\section{Coherent bremsstrahlung edges in a crystal}

\subsection{Premises and conventions}

We use units with $\hbar=c=1$ and $e^2=4\pi\alpha$, and the metric $(+,-,-,-)$. An electron of mass $m$, energy $E$ and momentum $\mathbf p$ along the $z$ axis crosses a static potential energy $V(\mathbf r)$. It emits a photon of energy $k=xE$, momentum $\mathbf k$ and real unit polarisation vector $\boldsymbol\epsilon\perp\mathbf k$, and leaves with energy $E'=(1-x)E$ and momentum $\mathbf p'$. The target takes up no energy and receives the recoil
\begin{equation}
\mathbf q=\mathbf p-\mathbf p'-\mathbf k .
\end{equation}
The subscripts $\parallel$ and $\perp$ refer to the $z$ axis, and Fourier transforms are defined by $V(\mathbf q)=\int d^3r\,e^{i\mathbf q\cdot\mathbf r}V(\mathbf r)$. The premises are the following.

\begin{enumerate}
\item The amplitude is taken to first order in $V$ and to first order in the coupling to the radiation field. The incident electron is an unpolarised plane wave, and its final spin is summed over.
\item The energies $E$, $E'$ and $k$ are large compared with $m$ and with all transverse momenta. We keep the leading order in $1/E$ at fixed $x$ and fixed transverse momenta.
\item The crystal consists of $N$ identical, rigid, spherical atoms of nuclear charge $Z$ and size $R$, whose electrons are not excited. Each atom contributes the potential
\begin{equation}
v(q)=-\frac{4\pi Z\alpha}{q^2}\,[1-F(q)],
\label{eq:atom}
\end{equation}
where $F$ is the form factor of the electron cloud, with $F(0)=1$.
\item The atoms are displaced from their sites by independent Gaussian vectors $\mathbf u_j$ of zero mean and variance $u^2$ per Cartesian component, with $mu\gg1$. The displacements are frozen during the passage, and the cross section is averaged over them. The lattice sum is taken in the limit of a large crystal.
\end{enumerate}

\subsection{The minimum longitudinal recoil}

Introduce the transverse vectors and denominators
\begin{equation}
\mathbf a=\frac{\mathbf k_\perp}{x},\qquad \mathbf b=\mathbf a+\mathbf q_\perp,\qquad D_a=m^2+a^2,\qquad D_b=m^2+b^2 .
\end{equation}
The final electron has $\mathbf p'_\perp=-x\mathbf a-\mathbf q_\perp$. By premise 2, the longitudinal momentum of each particle is its energy minus the sum of its squared mass and squared transverse momentum divided by twice its energy. The energies cancel in $q_\parallel=p_z-p'_z-k_z$, which leaves
\begin{equation}
q_\parallel=-\frac{m^2}{2E}+\frac{m^2+(x\mathbf a+\mathbf q_\perp)^2}{2E(1-x)}+\frac{xa^2}{2E}.
\end{equation}
Completing the square in $\mathbf a$ gives
\begin{equation}
q_\parallel=\delta\,\frac{D_b}{m^2}+\frac{q_\perp^2}{2E},\qquad
\delta=\frac{m^2x}{2E(1-x)} .
\label{eq:qpar}
\end{equation}
Since $D_b\ge m^2$, emission of a photon with energy fraction $x$ requires $q_\parallel\ge\delta$. The threshold $\delta$ increases monotonically with $x$.

\subsection{The emission amplitude}

The photon is emitted either before or after the interaction with the potential. The intermediate electron then has the four-momentum $\ell_1=(E',\mathbf p-\mathbf k)$ or $\ell_2=(E,\mathbf p-\mathbf q)$, respectively. Up to an overall phase, the Feynman rules give
\begin{equation}
\mathcal M=eV(\mathbf q)\,\bar w'\left[\gamma^0G(\ell_1)\,\boldsymbol\gamma\cdot\boldsymbol\epsilon+\boldsymbol\gamma\cdot\boldsymbol\epsilon\,G(\ell_2)\,\gamma^0\right]w ,
\label{eq:feyn}
\end{equation}
with $G(\ell)=(\gamma^\mu\ell_\mu+m)/(\ell^2-m^2)$. In the Dirac representation the spinors, normalised to $w^\dagger w=2E$, are
\begin{equation}
w=\sqrt{E+m}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix},\qquad \chi^\dagger\chi=1 .
\end{equation}
With $E_\ell=\sqrt{m^2+|\boldsymbol\ell|^2}$, partial fractions split the propagator into
\begin{equation}
G(\ell)=\frac{\sum_{\rm spins}w(\boldsymbol\ell)\bar w(\boldsymbol\ell)}{2E_\ell\,(\ell^0-E_\ell)}
+\frac{\gamma^0E_\ell+\boldsymbol\gamma\cdot\boldsymbol\ell-m}{2E_\ell\,(\ell^0+E_\ell)} .
\label{eq:prop}
\end{equation}
The expansion that led to \eqref{eq:qpar} gives the denominators of the first term,
\begin{equation}
\ell_1^0-E_{\ell_1}=-\delta\,\frac{D_a}{m^2},\qquad
\ell_2^0-E_{\ell_2}=q_\parallel-\frac{q_\perp^2}{2E}=\delta\,\frac{D_b}{m^2}.
\label{eq:den}
\end{equation}
They are of order $1/E$, and the emission vertex found below is of order $E^0$, so the first term contributes at order $E$ to $\mathcal M/eV$. The second term of \eqref{eq:prop} is of order $1/E$ and stands between two spinors of order $\sqrt E$. It contributes at most at order $E^0$ and is dropped by premise 2.

At the potential vertex the two spinors have the same energy and direction to leading order. Their product is $2E_\ell\,\chi'^\dagger\chi$, which conserves the spin and cancels the factor $2E_\ell$ in \eqref{eq:prop}.

At the emission vertex, measure transverse momenta from the direction of the photon. The electron has the same transverse momentum $\mathbf t$ before and after emission. The photon direction is tilted from the $z$ axis by $\mathbf k_\perp/k=\mathbf a/E$, so $\mathbf t=-\mathbf a$ in the first diagram and $\mathbf t=-\mathbf q_\perp-\mathbf a=-\mathbf b$ in the second. For electron momenta $\mathbf p_i$ and $\mathbf p_f$ on the two sides of the vertex, $\bar w_f\,\boldsymbol\gamma\cdot\boldsymbol\epsilon\,w_i=\chi_f^\dagger\Gamma\chi_i$ with
\begin{equation}
\Gamma=\sqrt{(E+m)(E'+m)}\left[\frac{(\boldsymbol\sigma\cdot\boldsymbol\epsilon)(\boldsymbol\sigma\cdot\mathbf p_i)}{E+m}+\frac{(\boldsymbol\sigma\cdot\mathbf p_f)(\boldsymbol\sigma\cdot\boldsymbol\epsilon)}{E'+m}\right].
\end{equation}
Insert $\boldsymbol\sigma\cdot\mathbf p_i/(E+m)\simeq\sigma_z(1-m/E)+\boldsymbol\sigma\cdot\mathbf t/E$ and the corresponding expression with $E'$. The terms of order $E$ cancel because $\sigma_z$ anticommutes with $\boldsymbol\sigma\cdot\boldsymbol\epsilon$. The product rule for Pauli matrices turns the remainder, for $\mathbf t=-\mathbf a$, into
\begin{equation}
\Gamma(\mathbf a)=\frac{-(2-x)\,\boldsymbol\epsilon\cdot\mathbf a+ix\,\boldsymbol\sigma\cdot[\boldsymbol\epsilon\times(\mathbf a+m\hat{\mathbf z})]}{\sqrt{1-x}} .
\end{equation}
The tilt of the axes changes this expression at order $1/E$, so $\boldsymbol\epsilon$ may now be taken in the transverse plane.

By \eqref{eq:den} the two diagrams combine into $(m^2/\delta)[\Gamma(\mathbf b)/D_b-\Gamma(\mathbf a)/D_a]$. Define
\begin{equation}
\mathbf J=\frac{\mathbf b}{D_b}-\frac{\mathbf a}{D_a},\qquad K=\frac{m}{D_b}-\frac{m}{D_a}.
\end{equation}
Expanding the squares shows that
\begin{equation}
J^2+K^2=\frac1{D_a}+\frac1{D_b}-\frac{2(\mathbf a\cdot\mathbf b+m^2)}{D_aD_b}=\frac{q_\perp^2}{D_aD_b}.
\label{eq:JK}
\end{equation}
In these variables the amplitude is
\begin{equation}
\mathcal M=\frac{eV(\mathbf q)\,m^2}{\delta\sqrt{1-x}}\;\chi'^\dagger\left\{-(2-x)\,\boldsymbol\epsilon\cdot\mathbf J+ix\,\boldsymbol\sigma\cdot[\boldsymbol\epsilon\times(\mathbf J+K\hat{\mathbf z})]\right\}\chi .
\end{equation}
For an operator $A+i\boldsymbol\sigma\cdot\mathbf B$ with real $A$ and $\mathbf B$, the squared matrix element, summed over final and averaged over initial spins, is $A^2+B^2$. Here $B^2=x^2[J^2+K^2-(\boldsymbol\epsilon\cdot\mathbf J)^2]$. Using $(2-x)^2-x^2=4(1-x)$ and the value of $\delta$, we obtain
\begin{equation}
\overline{|\mathcal M|^2}=16\pi\alpha\,|V(\mathbf q)|^2\,\frac{E^2(1-x)}{x^2}\,\mathcal T,\qquad
\mathcal T=4(1-x)(\boldsymbol\epsilon\cdot\mathbf J)^2+x^2(J^2+K^2).
\label{eq:T}
\end{equation}

The cross section in a static field is
\begin{equation}
d\sigma=\frac{2\pi\,\delta_{\rm D}(E-E'-k)}{2E}\;\overline{|\mathcal M|^2}\;\frac{d^3p'}{(2\pi)^3\,2E'}\,\frac{d^3k}{(2\pi)^3\,2k},
\end{equation}
where $\delta_{\rm D}$ is the Dirac function. To leading order $d^3p'=dE'\,d^2q_\perp$ and $d^3k=Ex^2\,dx\,d^2a$, and at fixed $\mathbf q_\perp$ we have $d^2a=d^2b$. Integration over $E'$ leaves
\begin{equation}
x\frac{d\sigma}{dx}=\frac{\alpha}{(2\pi)^4}\int d^2q_\perp\,d^2b\;|V(\mathbf q)|^2\,\mathcal T .
\label{eq:master}
\end{equation}
The target enters through $|V(\mathbf q)|^2$, with $q_\parallel$ fixed by \eqref{eq:qpar}.

\subsection{The thermal average over the crystal}

For atoms with sites $\mathbf r_j$,
\begin{equation}
|V(\mathbf q)|^2=v(q)^2\sum_{j,l}e^{i\mathbf q\cdot(\mathbf r_j-\mathbf r_l)}\,e^{i\mathbf q\cdot(\mathbf u_j-\mathbf u_l)} .
\end{equation}
A Gaussian displacement has $\langle e^{i\mathbf q\cdot\mathbf u_j}\rangle=e^{-q^2u^2/2}$. By independence, the second exponential averages to $e^{-q^2u^2}$ for $j\ne l$, while for $j=l$ it equals 1. Adding and subtracting $Ne^{-q^2u^2}$ in the diagonal terms gives
\begin{equation}
\langle|V(\mathbf q)|^2\rangle=v(q)^2\Big[e^{-q^2u^2}\Big|\sum_je^{i\mathbf q\cdot\mathbf r_j}\Big|^2+N\big(1-e^{-q^2u^2}\big)\Big].
\end{equation}

Let a cell of volume $\Omega$ contain $\nu$ atoms at positions $\boldsymbol\rho_\mu$. The sum over sites is the product of a sum over the $N/\nu$ cells and the structure factor
\begin{equation}
S(\mathbf q)=\sum_{\mu=1}^{\nu}e^{i\mathbf q\cdot\boldsymbol\rho_\mu}.
\end{equation}
The squared sum over cells is periodic in the reciprocal lattice. It is concentrated at the reciprocal vectors $\mathbf g$, with widths inversely proportional to the dimensions of the crystal. Its integral over one reciprocal cell is $(N/\nu)(2\pi)^3/\Omega$, because the cross terms integrate to zero. For a large crystal, therefore,
\begin{equation}
\frac{\langle|V(\mathbf q)|^2\rangle}{N}=v(q)^2\Big[\frac{(2\pi)^3}{\nu\Omega}\sum_{\mathbf g}|S(\mathbf g)|^2e^{-g^2u^2}\delta_{\rm D}^3(\mathbf q-\mathbf g)+1-e^{-q^2u^2}\Big].
\label{eq:split}
\end{equation}
The first part is coherent and restricts the recoil to reciprocal vectors. The second is incoherent and continuous in $\mathbf q$. We express the cross section per atom through the dimensionless intensity
\begin{equation}
I(x)=\frac{x}{N\sigma_0}\frac{d\sigma}{dx}=I_{\rm coh}+I_{\rm inc},\qquad \sigma_0=\frac{Z^2\alpha^3}{m^2}.
\end{equation}

\subsection{Coherent peaks, edges and polarisation}

The factor $e^{-g^2u^2}$ cuts off the coherent sum at $g\sim1/u$, which is small compared with $m$ by premise 4. We therefore expand $\mathbf J$ and $K$ to first order in $\mathbf q_\perp$. We also assume $g_\perp^2\ll2Eg_\parallel$ for the vectors that contribute, and drop the last term of $q_\parallel$ in \eqref{eq:qpar}. Then
\begin{equation}
y\equiv\frac{\delta}{q_\parallel}=\frac{m^2}{D_b},\qquad 0<y\le1,
\end{equation}
and the expansion reads
\begin{equation}
\mathbf J=\frac{\mathbf q_\perp}{D_b}-\frac{2\mathbf b\,(\mathbf b\cdot\mathbf q_\perp)}{D_b^2},\qquad J^2+K^2=\frac{q_\perp^2}{D_b^2}.
\end{equation}
Let $\varphi$ be the angle from $\mathbf q_\perp$ to $\mathbf b$, and let the labels $+$ and $-$ denote the transverse directions along and perpendicular to $\mathbf q_\perp$. Since $b^2/D_b=1-y$,
\begin{equation}
J_+=\frac{q_\perp}{D_b}\,[\,y-(1-y)\cos2\varphi\,],\qquad J_-=-\frac{q_\perp}{D_b}\,(1-y)\sin2\varphi .
\end{equation}
The recoil does not depend on $\varphi$, so $\mathcal T$ can be averaged over this angle. The mean squares of $J_+$ and $J_-$, in units of $q_\perp^2/D_b^2$, are $y^2+(1-y)^2/2$ and $(1-y)^2/2$. For the two polarisations \eqref{eq:T} becomes
\begin{equation}
\langle\mathcal T_\pm\rangle_\varphi=\frac{q_\perp^2}{D_b^2}\left[\Phi(x,y)\pm2(1-x)y^2\right],
\end{equation}
where
\begin{equation}
\Phi(x,y)=1+(1-x)^2-4(1-x)\,y(1-y).
\end{equation}
After the angular integration $d^2b=\pi\,dD_b$. With $D_b=m^2q_\parallel/\delta$ this gives $d^2b/D_b^2=\pi\delta\,dq_\parallel/(m^2q_\parallel^2)$, and \eqref{eq:master} turns into an integral over the recoil:
\begin{equation}
x\frac{d\sigma_\pm}{dx}=\frac{\alpha}{2m^2}\int_{q_\parallel\ge\delta}\frac{d^3q}{(2\pi)^3}\,|V(\mathbf q)|^2\,\frac{q_\perp^2\,\delta}{q_\parallel^2}\left[\Phi\pm2(1-x)y^2\right].
\label{eq:dipole}
\end{equation}
Insert the coherent part of \eqref{eq:split} and the atomic potential \eqref{eq:atom}. The Dirac functions perform the integral, and the sum over both polarisations is
\begin{equation}
I_{\rm coh}(x)=\sum_{g_\parallel\ge\delta}W_{\mathbf g}\,y_{\mathbf g}\,\Phi(x,y_{\mathbf g}),\qquad y_{\mathbf g}=\frac{\delta}{g_\parallel},
\label{eq:coh}
\end{equation}
with the weights
\begin{equation}
W_{\mathbf g}=\frac{16\pi^2}{\nu\Omega}\,|S(\mathbf g)|^2\,[1-F(g)]^2\,e^{-g^2u^2}\,\frac{g_\perp^2}{g^4g_\parallel}.
\label{eq:W}
\end{equation}

A vector with $g_\parallel>0$ contributes as long as $\delta(x)\le g_\parallel$. Solving $\delta(x)=g_\parallel$ for $x$ gives its upper edge,
\begin{equation}
x_d=\frac{2Eg_\parallel}{m^2+2Eg_\parallel}.
\label{eq:edge}
\end{equation}
Its term in \eqref{eq:coh} vanishes as $x\to0$ and is largest at this edge. To see this, note that $y\Phi\le y[1+(1-x)^2]$, with equality at $y=1$. Along the spectrum $1-x=(1+2Eg_\parallel y/m^2)^{-1}$, so the derivative of the bound with respect to $y$ is $1-(1-x)^2+2(1-x)^3$, which is positive. The term thus has its peak at $y=1$, and when $x$ passes $x_d$ the intensity drops by
\begin{equation}
\Delta I=W_{\mathbf g}\,[1+(1-x_d)^2].
\label{eq:step}
\end{equation}

The degree of linear polarisation of one term is the difference of the two cross sections in \eqref{eq:dipole} divided by their sum:
\begin{equation}
P_{\mathbf g}(x)=\frac{2(1-x)\,y_{\mathbf g}^2}{\Phi(x,y_{\mathbf g})},\qquad
P_{\mathbf g}(x_d)=\frac{2(1-x_d)}{1+(1-x_d)^2}.
\label{eq:pol}
\end{equation}
The product $J_+J_-$ averages to zero over $\varphi$, so the two directions are the principal axes of the polarisation. Since $P_{\mathbf g}>0$, the electric vector lies preferentially along $\mathbf g_\perp$. At the edge the degree of polarisation is fixed by $x_d$ and is independent of the weight $W_{\mathbf g}$.

\subsection{The incoherent background}

The incoherent part of \eqref{eq:split} has no Gaussian cutoff, so we return to \eqref{eq:master} without expanding in $q_\perp/m$. We assume $\delta R\ll1$ and $\delta u\ll1$ and set $q=q_\perp$ in the smooth factors $v(q)$ and $1-e^{-q^2u^2}$. The integration over the directions of $\mathbf q_\perp$ and $\mathbf b$ then singles out no transverse direction, and the background has no linear polarisation. The sum of \eqref{eq:T} over polarisations is
\begin{equation}
\sum_{\boldsymbol\epsilon}\mathcal T=2[1+(1-x)^2](J^2+K^2)-4(1-x)K^2 .
\end{equation}
Combining the denominators with a Feynman parameter $\lambda$ gives
\begin{equation}
\int\frac{d^2b}{D_aD_b}=\int_0^1\frac{\pi\,d\lambda}{m^2+\lambda(1-\lambda)q^2}=\frac{\pi H}{m^2},\qquad
H=\frac{\operatorname{arsinh}\xi}{\xi\sqrt{1+\xi^2}},\qquad \xi=\frac{q}{2m}.
\end{equation}
The integrals of $D_a^{-2}$ and $D_b^{-2}$ are each $\pi/m^2$. Hence $\int d^2b\,K^2=2\pi(1-H)$, and by \eqref{eq:JK} $\int d^2b\,(J^2+K^2)=4\pi\xi^2H$. It follows that
\begin{equation}
\int d^2b\sum_{\boldsymbol\epsilon}\mathcal T=8\pi\left\{[1+(1-x)^2]\,\xi^2H-(1-x)(1-H)\right\}.
\end{equation}
With $d^2q_\perp=2\pi q\,dq$ and \eqref{eq:atom}, the background is
\begin{equation}
I_{\rm inc}(x)=[1+(1-x)^2]\,\psi_1-\tfrac23(1-x)\,\psi_2 ,
\label{eq:inc}
\end{equation}
where
\begin{equation}
\psi_1=4\int_0^\infty\frac{dq}{q}\,[1-F(q)]^2\big(1-e^{-q^2u^2}\big)\,H ,
\end{equation}
\begin{equation}
\psi_2=6\int_0^\infty\frac{dq}{q}\,[1-F(q)]^2\big(1-e^{-q^2u^2}\big)\,\frac{1-H}{\xi^2}.
\end{equation}
It is smooth in $x$ and independent of the orientation of the crystal. An isolated atom gives the same expressions with $1-e^{-q^2u^2}$ replaced by 1. Because $\mathcal T\ge0$, the background per atom lies below the intensity from an isolated atom.

\subsection{Illustration: 180 GeV electrons on germanium}

We model germanium as a diamond lattice of atoms with $Z=32$ and mass $M=72.6$ amu at the temperature $T=300$ K. The cube edge $d=0.57$ nm is an assumed parameter, as is the screening radius $R=0.015$ nm in the assumed form factor $F=1/(1+q^2R^2)$. The numbers below belong to this model.

For $u^2$ we take the variance $\coth(\omega/2k_BT)/(2M\omega)$ of a harmonic oscillator, averaged over a Debye spectrum $3\omega^2/\omega_D^3$:
\begin{equation}
u^2=\frac{3}{2M\omega_D^3}\int_0^{\omega_D}\omega\coth\frac{\omega}{2k_BT}\,d\omega,\qquad \omega_D=k_B\Theta_D .
\end{equation}
The compiled Debye temperature $\Theta_D=373$ K (Råsander 2015) gives $u=6.71$ pm, so that $mu=17.4$. The background integrals are $\psi_1=15.1$ and $\psi_2=14.4$, compared with 16.6 and 16.0 for the isolated atom.

The cubic cell has $\Omega=d^3$ and $\nu=8$. It holds two face-centred lattices shifted by a quarter of the body diagonal. For $\mathbf g=(2\pi/d)(n_1,n_2,n_3)$ the structure factor is therefore
\begin{equation}
S=\left[1+(-1)^{n_1+n_2}+(-1)^{n_2+n_3}+(-1)^{n_1+n_3}\right]\left[1+i^{\,n_1+n_2+n_3}\right].
\end{equation}
Let the beam make the angle $\theta=0.30$ mrad with the $(110)$ planes. We restrict the coherent sum to the row of reciprocal vectors normal to these planes, for which $g_\parallel=g\sin\theta$ and $g_\perp=g\cos\theta$. On this row $S$ vanishes for odd $n_1=n_2$. The remaining vectors are $\mathbf g_n=(2\pi/d)(2n,2n,0)$, with $|S|^2=64$ and $g_n=4\sqrt2\,\pi n/d$, and \eqref{eq:W} reduces to
\begin{equation}
W_n=\frac{\cos^2\theta}{\sqrt2\,\pi n^3\sin\theta}\left(\frac{g_n^2R^2}{1+g_n^2R^2}\right)^2e^{-g_n^2u^2}.
\end{equation}
The first vector has $g_1=6.15$ keV and $g_{1\parallel}=1.85$ eV. The term dropped from \eqref{eq:qpar} is $g_{1\perp}^2/2E=0.105$ meV, small compared with $g_{1\parallel}$. The scales $1/R=13.2$ keV and $1/u=29.4$ keV are large compared with $\delta$ at the four edges listed below.

At the edge of order $n$, the vectors with $j\ge n$ contribute with $y_j=n/j$; we carry the sums to $j=20$. All the $\mathbf g_{j\perp}$ are parallel, so the polarised intensities add. The polarisation of the row and background together is
\begin{equation}
P=\frac{2(1-x)\sum_{j\ge n}W_j\,y_j^3}{I_{\rm coh}+I_{\rm inc}} .
\end{equation}
The table follows from \eqref{eq:coh}, \eqref{eq:edge}, \eqref{eq:step}, \eqref{eq:pol} and \eqref{eq:inc}, with $I_{\rm coh}$ and $P$ taken just below each edge.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$n$ & $x_d$ & $x_dE$ (GeV) & $I_{\rm coh}$ & $\Delta I$ & $I_{\rm inc}$ & $P_{\mathbf g}(x_d)$ & $P$\\
\hline
1 & 0.718 & 129 & 35.2 & 25.0 & 13.6 & 0.523 & 0.297\\
2 & 0.836 & 150 & 24.7 & 17.6 & 13.9 & 0.320 & 0.171\\
3 & 0.884 & 159 & 11.9 & 8.35 & 14.2 & 0.229 & 0.0899\\
4 & 0.911 & 164 & 5.15 & 3.55 & 14.3 & 0.177 & 0.0411\\
\hline
\end{tabular}
\end{center}

The unit of cross section is $\sigma_0=59.3$ fm$^2$. The $(220)$ reflection has its edge at a photon energy of 129 GeV, where the intensity of the row and background falls from 48.8 to 23.8. Just below this edge the intensity is 3.60 times the background, and the photons have a linear polarisation of 30 per cent along the transverse projection of the normal to the $(110)$ planes.

The upper part of the spectrum forms a sawtooth: the intensity $I_{\rm coh}+I_{\rm inc}$, plotted against $x$ for $E=180$ GeV and $\theta=0.30$ mrad, rises towards each edge and drops there as one reciprocal vector ceases to contribute. The points mark the four tabulated peaks, at which the drop is a discontinuity of height $\Delta I$. With increasing order the teeth crowd together and shrink towards the smooth background, which lies slightly below the intensity from an isolated atom.

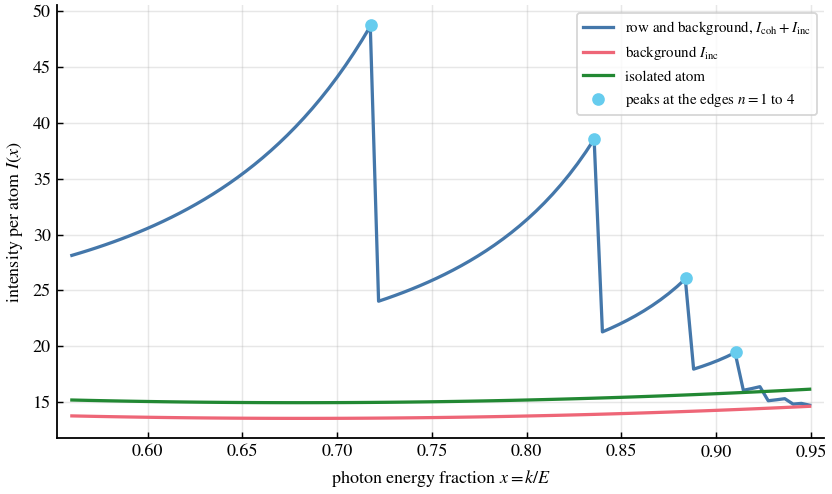

